# Temperature step that doubles the DRAM refresh rate

## Result and conventions

- $T$: absolute temperature at the start of the step. $k_B$: Boltzmann constant. $E_a$: activation energy of the leakage, per particle.
- $f$: required refresh rate, the number of refreshes per cell and unit time.
- $\Delta$: the rise that doubles the rate, $f(T+\Delta)=2f(T)$.
- $\Delta_0$: its leading-order value.

$$\Delta\simeq\Delta_0=\frac{k_BT^2\ln 2}{E_a},\qquad \Delta\ll T .$$

Setting: an automotive DRAM at 125 °C, so $T$ = 398.15 K, with $E_a$ = 0.55 eV. Then $\Delta_0$ = 17.2 K.

Two shorthands:

$$\theta=\frac{E_a}{k_B},\qquad x=\frac{T\ln2}{\theta}=\frac{\Delta_0}{T}.$$

Here $x$ is a pure number. In the setting $x$ = 0.0432.

## Route A: charge balance and a closed solution

**Method.** Treat the stored charge as continuous, integrate its decay, and solve the doubling condition for $\Delta$.

### A1. Retention time

Let $V>0$ be the voltage of the storage node relative to the electrode towards which it leaks. A write sets $V=V_i$. The bit is readable down to $V=V_f<V_i$. The capacitance is $C$.

Premise: the leakage current factorises,

$$I(V,T)=g(V)\,e^{-\theta/T},\qquad g(V)>0,$$

with $g$, $C$, $V_i$ and $V_f$ independent of temperature. The temperature is constant during one retention interval.

Charge balance:

$$C\frac{dV}{dt}=-g(V)\,e^{-\theta/T}.$$

Separate the variables and integrate from $V_i$ down to $V_f$:

$$t_r(T)=e^{\theta/T}\int_{V_f}^{V_i}\frac{C\,dV}{g(V)}\equiv t_\infty\,e^{\theta/T}.$$

The voltage integral $t_\infty$ carries no temperature. The shape of $g(V)$ therefore sets the length of the retention time but not its temperature ratio.

### A2. Refresh rate

Refresh after a fraction $1/m$ of the retention time, with a fixed margin $m\ge1$:

$$f(T)=\frac{m}{t_r(T)}=\frac{m}{t_\infty}\,e^{-\theta/T}.$$

Both $m$ and $t_\infty$ cancel in a ratio of rates:

$$\frac{f(T+\Delta)}{f(T)}=\exp\!\left[\theta\left(\frac1T-\frac1{T+\Delta}\right)\right]
=\exp\!\left[\frac{\theta\,\Delta}{T(T+\Delta)}\right].$$

### A3. Doubling step

Set the ratio to 2 and take the logarithm:

$$\theta\,\Delta=T(T+\Delta)\ln2 .$$

Collect the terms in $\Delta$:

$$\Delta\,(\theta-T\ln2)=T^2\ln2 .$$

Divide by $\theta$ and use $x$:

$$\boxed{\;\Delta=\frac{k_BT^2\ln2}{E_a-k_BT\ln2}=\frac{\Delta_0}{1-x}\;}$$

A positive finite solution requires $x<1$. The reason is visible in $f$: the rate is bounded above by $m/t_\infty$, and it can double if it starts below half that bound. Since $e^{-\theta/T}=2^{-1/x}$, this is the condition $x<1$.

### A4. Small-step form

For $x<1$ the geometric series gives

$$\Delta=\Delta_0\,(1+x+x^2+\dots).$$

The ratio of the step to the temperature is

$$\frac{\Delta}{T}=\frac{x}{1-x},\qquad\text{so}\qquad x=\frac{\Delta/T}{1+\Delta/T}.$$

Hence $\Delta\ll T$ and $x\ll1$ are the same condition, and under it $\Delta\simeq\Delta_0$. The shortfall follows without a series:

$$\frac{\Delta-\Delta_0}{\Delta}=x .$$

The leading-order formula underestimates the step by the fraction $x$.

The gap between the closed solution $\Delta$ and its leading-order value $\Delta_0$ widens as the activation energy falls. Both steps are plotted against $E_a$ at the fixed starting temperature $T$ = 398.15 K. At the marked setting, $E_a$ = 0.55 eV, they differ by only 0.78 K.

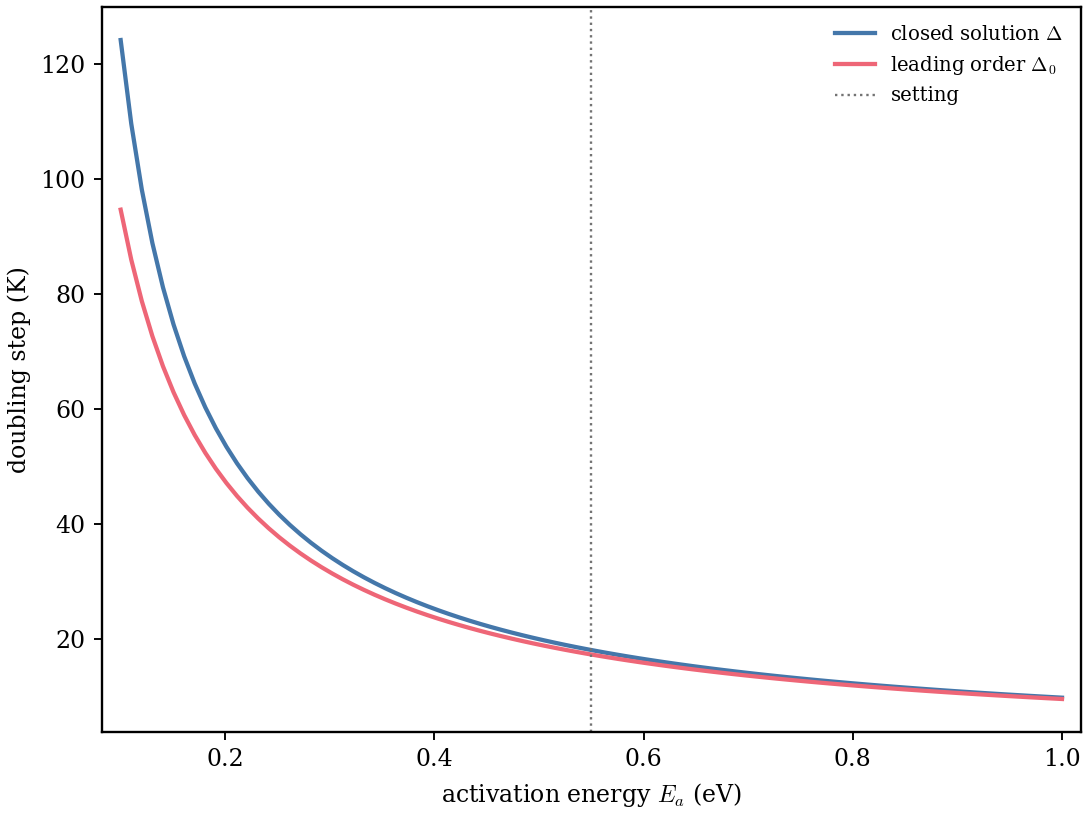

The line before the collection of terms also reads

$$\Delta=\frac{k_B\,T(T+\Delta)\ln2}{E_a}.$$

So the formula $k_BT^2\ln2/E_a$ becomes an equality when its $T$ is replaced by the geometric mean of the two end temperatures.

### A5. Numbers for the setting

| Quantity | Value |
|---|---|
| $\Delta_0$ | 17.2 K |
| $\Delta$ from the closed solution | 18.0 K |
| Fractional shortfall $x$ | 4.32 % |

Model cell with ohmic leakage, $g(V)\propto V$. Assumed parameters: $C$ = 10⁻¹⁴ F, $V_i$ = 0.5 V, $V_f$ = 0.35 V, and a leakage current $I_h$ = 10⁻¹⁴ A at $V_i$ and the starting temperature. The integral gives

$$t_r(T)=\frac{CV_i}{I_h}\ln\frac{V_i}{V_f}.$$

- At $T$: $t_r$ = 178 ms.
- At $T+\Delta_0$: $t_r$ = 91.8 ms.
- At $T+\Delta$: $t_r$ = 89.2 ms, half the first value.

### A6. Repeated doublings

Let $T_n$ be the temperature at which the rate is $2^n f(T)$. From the ratio in A2,

$$\frac1{T_n}=\frac1T-\frac{n\ln2}{\theta},\qquad T_n=\frac{T}{1-nx},\qquad nx<1 .$$

Negative $n$ describes cooling. The step from $T_n$ to $T_{n+1}$ is

$$T_{n+1}-T_n=\frac{xT}{(1-nx)\,(1-(n+1)x)},$$

which grows with $n$. "Doubles for each step" thus means a step re-evaluated at each starting temperature.

Now hold the step fixed at $\Delta_0$ and shift the temperature by $n\Delta_0=nxT$, with $1+nx>0$. Since $\theta/T=\ln2/x$,

$$\frac{f(T+n\Delta_0)}{f(T)}=\exp\!\left[\frac{\ln2}{x}\,\frac{nx}{1+nx}\right]=2^{\,n/(1+nx)} .$$

Compare the exponent with $n$:

$$n-\frac{n}{1+nx}=\frac{n^2x}{1+nx}\ge0 .$$

A controller that starts from the correct rate at $T$ and applies a factor $2^n$ per shift $n\Delta_0$ therefore never refreshes too slowly within this model. This holds for heating and for cooling.

| $n$ | $T_n-T$ in K | $n\Delta_0$ in K | Required factor at $n\Delta_0$ | Applied factor $2^n$ |
|---|---|---|---|---|
| −2 | −31.7 | −34.4 | 0.219 | 1/4 |
| −1 | −16.5 | −17.2 | 0.485 | 1/2 |
| 1 | 18.0 | 17.2 | 1.94 | 2 |
| 2 | 37.7 | 34.4 | 3.58 | 4 |

If each refresh costs a temperature-independent energy $W$, the refresh power per cell is $Wf$. It doubles over the same step $\Delta$.

## Route B: counted losses, thermal fluctuations and bounds

**Method.** Treat the loss of charge as random single-electron events. Obtain the temperature slope from a covariance in the canonical ensemble. Enclose $\Delta$ between bounds without solving for it.

### B1. Refresh interval from a failure probability

A loss event removes one elementary charge from the stored signal. Premise: losses form a Poisson process with mean rate $\lambda(T)$, constant during one refresh interval. The bit fails at the $N$-th loss.

For a refresh interval $\tau$ the failure probability is

$$P_N(\lambda\tau)=1-e^{-\lambda\tau}\sum_{j=0}^{N-1}\frac{(\lambda\tau)^j}{j!}.$$

Write $y=\lambda\tau$ and differentiate. The sum telescopes:

$$\frac{dP_N}{dy}=\frac{y^{N-1}e^{-y}}{(N-1)!}>0\qquad(y>0).$$

$P_N$ rises from 0 to 1. A permitted failure probability $\varepsilon$ between 0 and 1 thus fixes one value $y_\varepsilon$, which depends on $N$ and $\varepsilon$ alone. With both independent of temperature,

$$f=\frac1\tau=\frac{\lambda(T)}{y_\varepsilon}.$$

The required refresh rate is proportional to the mean loss rate.

### B2. Loss rate from site occupation

Premise: the losses come from $M$ identical, independent sites in thermal equilibrium with the lattice. Each site has

- one inactive state of energy 0;
- $w$ active states of energy $E_a$.

An active site causes losses at the rate $\nu$; an inactive one causes none. $M$, $w$, $\nu$ and $E_a$ do not depend on temperature. With $p$ the probability that a site is active,

$$\lambda=M\nu\,p(T),\qquad f\propto p .$$

### B3. Temperature slope as a covariance

Let $\beta=1/(k_BT)$. For an observable $A$ with values $A_i$ in states of energy $E_i$,

$$\langle A\rangle=\frac{\sum_iA_ie^{-\beta E_i}}{\sum_ie^{-\beta E_i}} .$$

Differentiate the quotient at fixed $A_i$ and $E_i$:

$$\frac{d\langle A\rangle}{d\beta}=-\big(\langle AE\rangle-\langle A\rangle\langle E\rangle\big).$$

Since $d\beta/dT=-1/(k_BT^2)$,

$$\frac{d\langle A\rangle}{dT}=\frac{\langle AE\rangle-\langle A\rangle\langle E\rangle}{k_BT^2}.$$

Choose $A=1$ in the active states and $A=0$ in the inactive one. Then

$$\langle A\rangle=p,\qquad \langle E\rangle=pE_a,\qquad \langle AE\rangle=pE_a .$$

The covariance is $E_a\,p(1-p)$. Divide by $p$ and use $f\propto p$:

$$\frac{d\ln f}{dT}=\frac{E_a\,(1-p)}{k_BT^2}.$$

The slope is positive, so $p$ rises with temperature.

### B4. Bounds on the doubling step

Let $p_0=p(T)$. As $T\to\infty$, $p\to w/(1+w)$. A doubling exists if $2p_0<w/(1+w)$, which is taken as a premise. It also ensures $2p_0<1$.

Integrate the slope over the step:

$$\ln2=\int_T^{T+\Delta}\frac{E_a\,[1-p(T')]}{k_BT'^2}\,dT' .$$

Inside the interval $p$ lies between $p_0$ and $2p_0$, and $T'$ between $T$ and $T+\Delta$. Replace the integrand by its lower and upper bounds:

$$\frac{(1-2p_0)\,E_a\,\Delta}{k_B(T+\Delta)^2}<\ln2<\frac{E_a\,\Delta}{k_BT^2}.$$

The right-hand inequality gives $\Delta>\Delta_0$. The left-hand one gives an upper bound. Together:

$$\boxed{\;1<\frac{\Delta}{\Delta_0}<\frac{(1+\Delta/T)^2}{1-2p_0}\;}$$

### B5. One condition suffices

It remains to control $p_0$. The Boltzmann weights give

$$p_0=\frac{w\,e^{-\theta/T}}{1+w\,e^{-\theta/T}}<w\,e^{-\theta/T}=w\,2^{-T/\Delta_0}.$$

Because $\Delta_0<\Delta$,

$$p_0<w\,2^{-T/\Delta}.$$

At fixed $w$, $\Delta/T\to0$ thus forces $p_0\to0$. Both ends of the boxed inequality then tend to 1, and

$$\Delta\to\Delta_0=\frac{k_BT^2\ln2}{E_a}.$$

This is the stated result with its condition $\Delta\ll T$.

### B6. Numbers for the setting

Assumed weight of the active level: $w$ = 2.

- Initial occupation: $p_0$ = 2.18 × 10⁻⁷.
- Doubling step from a numerical solution of $p(T+\Delta)=2p_0$: 18.0 K.
- Lower bound: $\Delta_0$ = 17.2 K.
- Upper bound, evaluated with this step: 18.8 K.

The numerical step lies between the bounds.

## What each route assumes

### Common premises

- One activated leakage process sets the limit at both temperatures.
- The failure criterion does not change with temperature: $V_i$, $V_f$ and $m$ in A, $N$ and $\varepsilon$ in B.
- The temperature is constant within each refresh interval.
- The activation energy is constant over the step.
- The final approximation uses $\Delta\ll T$.

### Premises that differ

| Point | Route A | Route B |
|---|---|---|
| Charge | Continuous | Discrete loss events |
| Failure | Voltage reaches $V_f$ | $N$ losses, with probability $\varepsilon$ |
| Voltage dependence | Any positive $g(V)$ with a finite integral $t_\infty$ | Loss rate constant during the interval |
| Activated factor | Premise $e^{-\theta/T}$ | Derived from equilibrium weights |
| Saturation of sites | Absent from the premise | Included through $1-p$ |
| Output | Closed solution for $\Delta$ | Two-sided bound on $\Delta/\Delta_0$ |

### Effect of changing a premise

**Power-law prefactor.** Let $f\propto T^q e^{-\theta/T}$. Where the logarithmic slope of $f$ varies little over the step, the doubling condition gives $\Delta\simeq\ln2\,/\,(d\ln f/dT)$. Then

$$\frac{d\ln f}{dT}=\frac{E_a+q\,k_BT}{k_BT^2},\qquad \Delta\simeq\frac{k_BT^2\ln2}{E_a+q\,k_BT}.$$

For an assumed $q$ = 2 the setting gives 15.3 K in place of 17.2 K. If $E_a$ is instead defined by the local slope, $E_a=k_BT^2\,d\ln f/dT$, the prefactor is already contained in it and the original formula returns.

**Barrier linear in temperature.** Let the barrier be $E_0-aT$ with constant $a$. Then

$$e^{-(E_0-aT)/(k_BT)}=e^{a/k_B}\,e^{-E_0/(k_BT)} .$$

The linear term becomes a constant factor and cancels in the ratio of rates. The energy to insert is $E_0$, not the barrier height at $T$.

**Added athermal loss.** In Route B, add an independent Poisson loss process of temperature-independent rate $\lambda_c$. The rates add, so $f\propto\lambda_c+M\nu p$. Let $s=M\nu p_0/(\lambda_c+M\nu p_0)$ be the activated share at $T$. The doubling condition $\lambda_c+M\nu\,p(T+\Delta)=2(\lambda_c+M\nu p_0)$ gives

$$\frac{p(T+\Delta)}{p_0}=2+\frac{\lambda_c}{M\nu p_0}=1+\frac1s .$$

For $p\ll1$ throughout the step, $p\propto e^{-\theta/T}$. With $\Delta\ll T$ the logarithm of the ratio is $\theta\Delta/T^2$ to leading order, so

$$\Delta\simeq\frac{k_BT^2}{E_a}\ln\!\left(1+\frac1s\right)=\Delta_0\log_2\!\left(1+\frac1s\right).$$

A smaller activated share means a larger doubling step.